Question: Does the multiple-scale solution of the quantum Duffing oscillator carry over to a bending mode?

For H = p²/2 + x²/2 + εx⁴, removing secular terms on the slow time εt gives a(t) = exp[−i(1 + 3ε(n + 1))t] a(0), with n the number operator. Hence Eₙ − Eₙ₋₁ = 1 + 3εn, the classical frequency is 1 + 3εE, and the amplitude revives at t = 2π/(3ε). I want the quartic part of the bending overtone spacing of a linear triatomic molecule, as a model for CO₂ process gas. But a linear molecule can bend in two planes, and the derivation has one coordinate. Where does that assumption enter, and how much changes without it?

Answer

It enters when you decide which terms are secular, and dropping it changes the spacings already at order ε.

Set ħ, the mass and the harmonic frequency ω to 1, so that energies are in units of ħω and times in units of 1/ω. Write x = (a + a†)/√2 and n = a†a. I take ε > 0 and work to first order in the frequencies, for small ε at fixed quantum numbers and fixed τ = εt.

Where the assumption enters

For a perturbation εV the Heisenberg equation is da/dt = −ia − iε[a, V]. Insert a = exp(−it)A(τ) + εu(t, τ). At order ε,

∂u/∂t + iu = −exp(−it) dA/dτ − i[a, V],

with the commutator evaluated on the zeroth-order solution. Any term on the right that oscillates as exp(−it) makes u grow in proportion to t. In the commutator such terms come from the part of V with equally many creation and annihilation operators. Call that part K. The secular terms cancel if

i dA/dτ = [A, K].   (1)

For V = x⁴, K = (3/4)(2n² + 2n + 1). Since A f(n) = f(n + 1)A, the commutator is 3(n + 1)A. Because n commutes with K it is constant, and (1) integrates to your result.

With one oscillator, equal numbers of creation and annihilation operators mean that n is conserved. With a second oscillator of the same frequency, a term can move quanta between the two and still be resonant.

Adding the second plane

Let y be the bend in the perpendicular plane, with annihilation operator b and m = b†b. Assume symmetry about the molecular axis, and leave out stretching and rotation of that axis. With r² = x² + y², the Hamiltonian whose potential reduces to yours on y = 0 is

H = (p_x² + p_y²)/2 + r²/2 + εr⁴.

Besides x⁴ and y⁴, the perturbation contains 2x²y², whose resonant part is

[(2n + 1)(2m + 1) + a†²b² + a²b†²]/2.

The first term raises the x frequency by ε even when m = 0. The other two exchange pairs of quanta, so n is no longer constant.

Now introduce the circular operators a₊ = (a − ib)/√2 and a₋ = (a + ib)/√2, with number operators n₊ and n₋. The total number of quanta is v = n₊ + n₋, and the angular momentum about the axis is ℓ = n₊ − n₋. Then

r² = v + 1 + a₊a₋ + a₊†a₋†.

Squaring and keeping the terms that conserve v gives

K = (v + 1)² + n₊n₋ + (n₊ + 1)(n₋ + 1) = [3(v + 1)² − ℓ² + 1]/2.

Both n₊ and n₋ commute with K. Raising n₊ by one raises K by 2n₊ + 4n₋ + 4, so (1) integrates to

a₊(t) = exp[−i(1 + ε(2n₊ + 4n₋ + 4))t] a₊(0),   (2)

and likewise for a₋ with the signs + and − in the subscripts exchanged. The levels are E(v, ℓ) = v + 1 + εK, with ℓ = −v, −v + 2, …, v. For ℓ > −v,

E(v, ℓ) − E(v − 1, ℓ − 1) = 1 + 3εv + ε(2 − ℓ).   (3)

The first correction to your spacing is the last term, ε(2 − ℓ). For 1 ≪ v ≪ 1/ε the frequencies of a₊ and a₋ become 1 + 3εE − εℓ and 1 + 3εE + εℓ. Classical motion in one plane has ℓ = 0 and keeps the frequency 1 + 3εE.

The revival

Start with a coherent state of real amplitude α and mean number N = α² in x, and the ground state in y. This is a product of coherent states of amplitude α/√2 in the two circular modes. In a coherent state of amplitude β, the Poisson sum gives ⟨exp(−iθn)⟩ = exp[|β|²(exp(−iθ) − 1)]. Apply this to your solution, and to (2) with a = (a₊ + a₋)/√2:

One plane: |⟨a⟩|/α = exp[−N(1 − cos 3εt)].

Two planes: |⟨a⟩|/α = exp[−(N/2)(2 − cos 2εt − cos 4εt)].

A full revival now needs both cosines to equal 1, which first happens at t = π/ε. At your time 2π/(3ε) both equal −1/2, and the relative amplitude is exp(−3N/2).

How large it is

Assume a harmonic wavenumber ω/(2πc) of 700 cm⁻¹, ε = 0.001 and N = 2. The following values belong to this model and are not data for CO₂. The quartic parts of the spacings are:

v = 0 → 1: 2.1 cm⁻¹ with one plane, 2.8 cm⁻¹ with two.

v = 1 → 2: 4.2 cm⁻¹ with one plane; with two, 5.6 cm⁻¹ to ℓ = 0 and 4.2 cm⁻¹ to ℓ = ±2.

The overtone level thus splits by 2ε, or 1.4 cm⁻¹. The quartic part of the interval from the ground state to v = 2, ℓ = 0 rises from 9ε to 12ε, that is from 6.3 to 8.4 cm⁻¹. This correction is one third of the one-plane value, and making ε smaller does not reduce that fraction.

The first full revival moves from 15.9 ps to 23.8 ps, later by a factor 3/2. At 15.9 ps, where the one-plane formula predicts a complete return, the amplitude is 5.0% of its initial value.

The two-plane amplitude stays near its minimum while the one-plane amplitude returns in full at 15.9 ps, and it revives only at 23.8 ps. The curves show |⟨a⟩|/α against time from the tail of the initial collapse onward, for N = 2, ε = 0.001 and a harmonic wavenumber of 700 cm⁻¹. The small two-plane maximum at 11.9 ps, of height exp(−N), comes where cos 4εt has returned to 1 but cos 2εt equals −1.

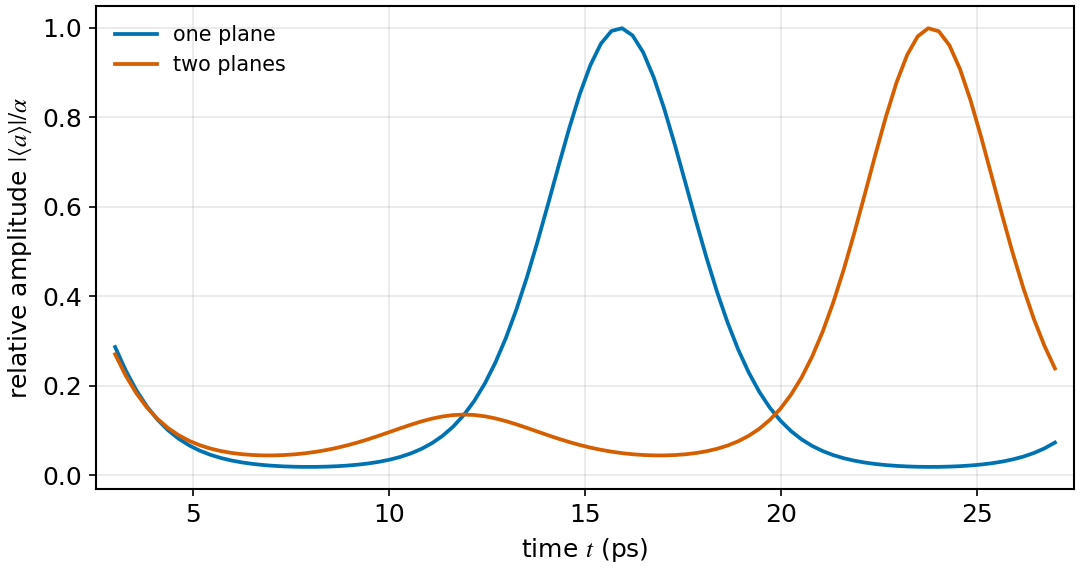

